## Appendix: Response of the steady-state nucleation rate in a model of nitrogen-doped Ge₂Sb₂Te₅

### 1. The question

An amorphous layer is held at 500 K. It is a model of nitrogen-doped Ge₂Sb₂Te₅ in which nitrogen enters through the atomic mobility: it raises the activation energy $Q$ of the jumps that carry atoms across the amorphous–crystalline interface. Crystal nuclei form homogeneously and at a steady rate $J$ per volume and time. In which direction, and by what factor, does $J$ respond when one of the following is changed and the other parameters are kept?

1. More nitrogen raises $Q$ by an assumed 0.1 eV.
2. The interface energy $\gamma$ is multiplied by 1.05.
3. The driving force $\Delta\mu$ is multiplied by 1.05.
4. The temperature is raised by 10 K, starting from 500 K or from 600 K.

Two further questions follow from these. How does the temperature of fastest nucleation respond to $Q$, and what change of $\gamma$ would cancel the effect of the added nitrogen?

### 2. Premises and conventions

A cluster of $n$ units is a sphere of volume $nv$, where a unit is one atom of the average composition. The amorphous and crystalline phases have the same composition and the same $v$. With $\Delta\mu>0$ the chemical potential per unit of the amorphous phase minus that of the crystal, the work of forming a cluster is

$$W(n)=-n\,\Delta\mu+a\,n^{2/3},\qquad a=s\,\gamma\,v^{2/3},\qquad s=(36\pi)^{1/3}. \tag{1}$$

The factor $s$ comes from the area of the sphere, $s\,v^{2/3}n^{2/3}$. One attachment site is counted per area $v^{2/3}$, so the attachment rate is

$$\beta_n=s\,n^{2/3}\,\nu,\qquad \nu=\nu_0\,e^{-Q/k_BT}. \tag{2}$$

The enthalpy and entropy differences between the phases are taken as independent of temperature. The driving force is then

$$\Delta\mu=\Delta h\,(1-T/T_m), \tag{3}$$

with $T_m$ the temperature at which the phases are in equilibrium. The quantities $\gamma$, $v$, $\nu_0$ and $Q$ are also independent of temperature.

The density of sites is $N=1/v$, and the reference distribution is $c_n=N e^{-W(n)/k_BT}$. Clusters change size by single units.

### 3. From the chain to the rate

Let $f_n$ be the density of clusters of size $n$, and $\delta_n$ the rate at which such a cluster loses a unit. The net flux from $n$ to $n+1$ is $J_n=\beta_nf_n-\delta_{n+1}f_{n+1}$. Detailed balance in the reference distribution requires $\beta_nc_n=\delta_{n+1}c_{n+1}$, hence

$$J_n=\beta_nc_n\left(\frac{f_n}{c_n}-\frac{f_{n+1}}{c_{n+1}}\right). \tag{4}$$

In the steady state all $J_n$ equal one value $J$. Dividing by $\beta_nc_n$ and summing makes the right-hand side telescope. With the boundary conditions $f_1=c_1$ and $f_{M+1}=0$, where $M$ lies far above the critical size,

$$\frac1J=\sum_{n=1}^{M}\frac{1}{\beta_nc_n}. \tag{5}$$

The work (1) has its maximum at

$$n^*=\left(\frac{2a}{3\Delta\mu}\right)^3,\qquad W^*=\frac{n^*\Delta\mu}{2}=\frac{4a^3}{27\,\Delta\mu^2}=\frac{16\pi\gamma^3v^2}{3\,\Delta\mu^2}. \tag{6}$$

Write $w=W^*/k_BT$ and $n=n^*y^3$. Then $W/k_BT=w(3y^2-2y^3)$, $\beta_n=\beta^*y^2$ and $dn=3n^*y^2\,dy$, where $\beta^*=\beta_{n^*}$. The factors $y^2$ cancel. If the summand varies slowly from one $n$ to the next around its peak, the sum becomes an integral, and with $y=1+u$

$$\frac1J=\frac{3n^*e^{w}}{N\beta^*}\int_{-1}^{\infty}e^{-3wu^2-2wu^3}\,du. \tag{7}$$

For $w\gg1$ the integral is governed by small $u$, and its leading value is $\sqrt{\pi/(3w)}$. This gives

$$J=N\beta^*Z\,e^{-W^*/k_BT},\qquad Z=\frac{1}{n^*}\sqrt{\frac{w}{3\pi}}=\sqrt{\frac{W^*}{3\pi k_BT\,n^{*2}}}. \tag{8}$$

The Zeldovich factor $Z$ grows with the magnitude of the curvature at the barrier top. Since $W''(n^*)=-2W^*/(3n^{*2})$, it can also be written $Z=\sqrt{-W''(n^*)/(2\pi k_BT)}$.

The next order follows from expanding $e^{-2wu^3}$ under the Gaussian, whose variance is $1/(6w)$. The term linear in $u^3$ vanishes by symmetry. The quadratic term contributes $2w^2\langle u^6\rangle=2w^2\cdot15/(6w)^3=5/(36w)$. The integral is therefore larger than its leading value by the factor $1+5/(36w)$ to this order, and the chain rate is smaller than (8) by the same factor.

For the responses it helps to combine the two prefactors that depend on the critical size. Inserting (6) gives

$$\beta^*Z=\frac{s\,\nu}{3}\sqrt{\frac{a}{\pi k_BT}}. \tag{9}$$

The driving force has cancelled. A larger $\Delta\mu$ makes the critical nucleus smaller, which reduces its attachment sites as $\Delta\mu^{-2}$, while $Z$ grows as $\Delta\mu^{2}$.

### 4. The reference state

The model uses these assumed parameters:

| Parameter | Assumed value |
|---|---|
| $T_m$ | 900 K |
| $\Delta h$ per unit | 0.12 eV |
| $\gamma$ | 0.08 J m⁻² |
| $v$ | 0.03 nm³ |
| $\nu_0$ | 10¹³ s⁻¹ |
| $Q$ | 2.0 eV |

At 500 K they give $\Delta\mu$ = 0.0533 eV, $n^*$ = 24.7, $W^*$ = 0.660 eV and $w$ = 15.3. The Zeldovich factor is 0.0515, and the attachment rate $\beta^*$ is 2.85 × 10⁻⁶ s⁻¹. Equation (8) then yields $J$ = 1.09 × 10¹⁵ m⁻³ s⁻¹.

The sum (5), taken term by term up to $M$ = 200, yields 1.08 × 10¹⁵ m⁻³ s⁻¹. The ratio of the closed form to the sum is 1.0098, and the correction derived above predicts 1.0091.

If nuclei appear independently in a cell of volume $V$ at the constant rate $JV$, the mean waiting time for the first one is $1/(JV)$. For $V$ = 10⁵ nm³ it is 9.19 × 10⁶ s. Each factor found below for $J$ relative to the reference state divides this time.

### 5. Change 1: lower mobility

**Reasoning.** The work of formation contains no jump rate. A higher $Q$ therefore leaves $n^*$, $W^*$ and $Z$ as they are. It slows attachment, and by detailed balance it slows detachment by the same factor. The rate $J$ must fall in proportion to $\nu$.

**Calculation.** From (2) and (8),

$$\frac{J'}{J}=e^{-\Delta Q/k_BT}. \tag{10}$$

With $\Delta Q$ = 0.1 eV the factor is 0.0982 at 500 K, and the waiting time in the cell rises to 9.36 × 10⁷ s. At 600 K the factor is 0.145. The same addition to $Q$ thus suppresses nucleation more strongly at the lower temperature.

The approach to the steady state is slowed equally. Multiplying every $\beta_n$ and $\delta_n$ by a common factor $m$ multiplies the right-hand side of $df_n/dt=J_{n-1}-J_n$ by $m$. For the same initial distribution and boundary conditions, $f_n$ then passes through the same values with time stretched by $1/m$.

### 6. Change 2: higher interface energy

**Reasoning.** A costlier interface raises the barrier as $\gamma^3$, so $J$ should fall. The prefactor works the other way. The critical nucleus grows as $\gamma^3$, so $\beta^*$ rises as $\gamma^2$ while $Z$ falls as $\gamma^{-3/2}$, and their product rises as $\gamma^{1/2}$. For a small relative change $\varepsilon$ of $\gamma$, the change of $\ln J$ is $(\tfrac12-3w)\varepsilon$. It is negative when $w>1/6$, and the reference state meets this condition. The linear estimate of the factor is 0.103.

**Calculation.** For a finite factor $g$ on $\gamma$,

$$\frac{J'}{J}=g^{1/2}\exp\left[-w\,(g^3-1)\right]. \tag{11}$$

With $g$ = 1.05 this is 0.0916. The prefactor alone would have raised $J$ by the factor 1.02. The linear estimate understates the fall because $g^3-1>3(g-1)$ for $g>1$.

### 7. Change 3: larger driving force

**Reasoning.** A larger gain per unit lowers the barrier as $\Delta\mu^{-2}$, so $J$ should rise. By (9) the prefactor does not respond. A small relative change $\varepsilon$ of $\Delta\mu$ changes $\ln J$ by $2w\varepsilon$, and the linear estimate of the factor is 4.63.

**Calculation.** For a finite factor $d$ on $\Delta\mu$ at fixed temperature,

$$\frac{J'}{J}=\exp\left[w\,(1-d^{-2})\right]. \tag{12}$$

With $d$ = 1.05 this is 4.15. It lies below the linear estimate because $1-d^{-2}<2(d-1)$ for $d>1$.

### 8. Change 4: higher temperature

**Reasoning.** Heating speeds up the jumps, and it raises $k_BT$, which lowers $W^*/k_BT$ at a given $W^*$. It also reduces the driving force, which raises $W^*$. At low temperature the first two effects should prevail. Close to $T_m$ the barrier diverges, so there the loss of driving force must prevail. The sign of the response hence depends on the starting temperature.

**Calculation.** Let $x=T/T_m$, $q=Q/(k_BT_m)$ and $w_0=16\pi\gamma^3v^2/(3\Delta h^2k_BT_m)$. Equations (3), (8) and (9) give

$$\ln J=\text{const}-\frac{q}{x}-\frac{w_0}{x(1-x)^2}-\frac12\ln x. \tag{13}$$

The local activation energy $E=k_BT^2\,d\ln J/dT$ follows by differentiation:

$$\frac{E}{k_BT_m}=e(x)=q+w_0\frac{1-3x}{(1-x)^3}-\frac{x}{2}. \tag{14}$$

At 500 K, $E$ = 0.988 eV. It is positive but smaller than $Q$, since the barrier term is negative for $x>1/3$. Raising the temperature by 10 K multiplies $J$ by 1.52. At 600 K, $E$ = −1.55 eV, and the same step multiplies $J$ by 0.567. The response has changed sign.

### 9. The temperature of fastest nucleation

**Reasoning.** Added nitrogen suppresses $J$ more at low temperature than at high temperature, as (10) shows. This tilts the curve $J(T)$ in favour of the hot side, so its maximum should move up.

**Calculation.** The maximum lies where $e(x)=0$. The derivative

$$e'(x)=-\frac{6w_0x}{(1-x)^4}-\frac12 \tag{15}$$

is negative for $0<x<1$. Since $e$ starts from the positive value $q+w_0$ at $x=0$ and tends to $-\infty$ as $x\to1$, there is one zero, and it belongs to a maximum of $J$. Raising $q$ lifts $e$ everywhere and moves the zero to larger $x$. To first order the shift is

$$\Delta T_{\max}=\frac{\Delta Q/k_B}{\tfrac12+6w_0x/(1-x)^4}, \tag{16}$$

evaluated at the original maximum.

In the reference layer the maximum is at 555.4 K. Equation (16) predicts a shift of 4.00 K for $\Delta Q$ = 0.1 eV. Solving $e(x)=0$ again with the higher $Q$ gives 559.3 K, a shift of 3.90 K.

How does added nitrogen reshape the curve $J(T)$? The plot shows the rate (8) against temperature for $Q$ = 2.0 eV and $Q$ = 2.1 eV, with the other parameters of Section 4 held fixed. The curve for the higher $Q$ lies lower throughout, but the gap narrows towards the hot side, and the broad maximum moves up only slightly in temperature.

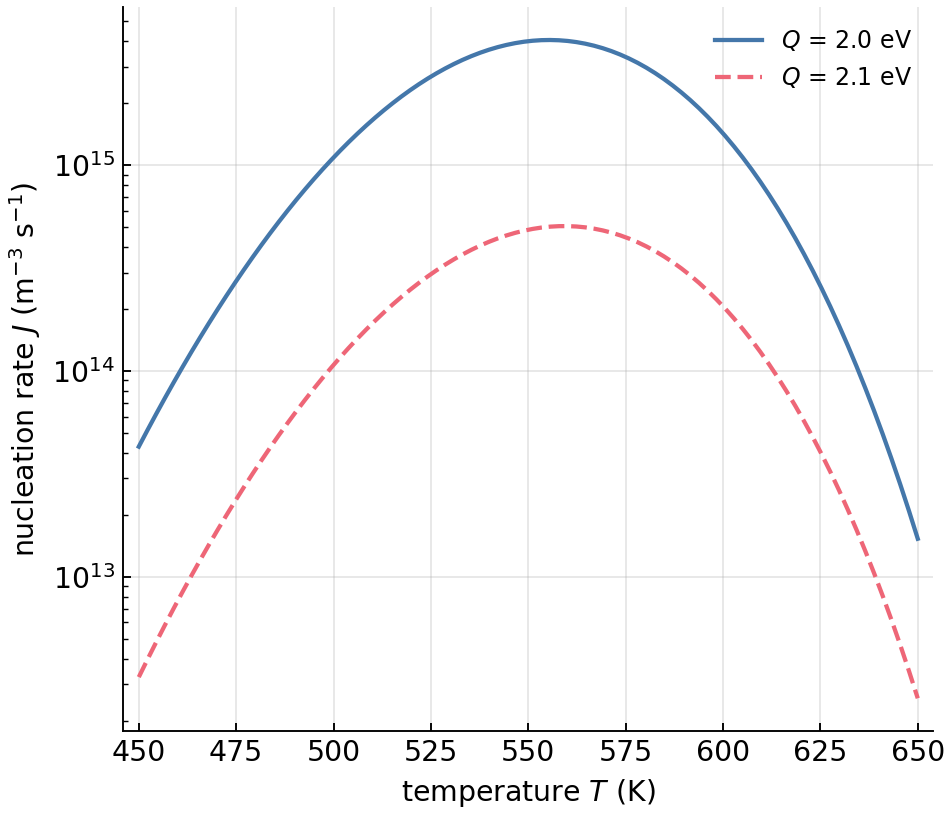

### 10. Cancelling the effect of nitrogen

**Reasoning.** To restore $J$ after change 1, the interface energy must fall. The barrier has to drop by about $\Delta Q$, and $W^*\propto\gamma^3$, so the relative reduction of $\gamma$ is roughly $\Delta Q/(3W^*)$ = 0.0505.

**Calculation.** The product of (10) and (11) must equal one:

$$w\,(1-g^3)+\tfrac12\ln g=\frac{\Delta Q}{k_BT}. \tag{17}$$

The root between 0.8 and 1 is $g$ = 0.9460, a relative reduction of 0.0540. The rate $J$ is then the same as before both changes, but the nucleus is not: $n^*$ has fallen from 24.7 to 21.0, and $Z$ has risen from 0.0515 to 0.0560. Equal rates therefore do not imply equal critical nuclei.

### 11. Summary of the responses at the reference temperature

| State | $W^*/k_BT$ | $n^*$ | $Z$ | $J'/J$ |
|---|---|---|---|---|
| Reference | 15.3 | 24.7 | 0.0515 | 1 |
| $Q$ raised by 0.1 eV | 15.3 | 24.7 | 0.0515 | 0.0982 |
| $\gamma$ times 1.05 | 17.7 | 28.7 | 0.0479 | 0.0916 |
| $\Delta\mu$ times 1.05 | 13.9 | 21.4 | 0.0568 | 4.15 |
| $T$ raised by 10 K | 15.8 | 26.7 | 0.0485 | 1.52 |

The last row shows a rate that rises although the barrier in units of $k_BT$ has grown: the faster jumps outweigh it. These values belong to the model with the assumed parameters of Section 4. They rest on spherical clusters, single-unit steps, a steady state and $w\gg1$.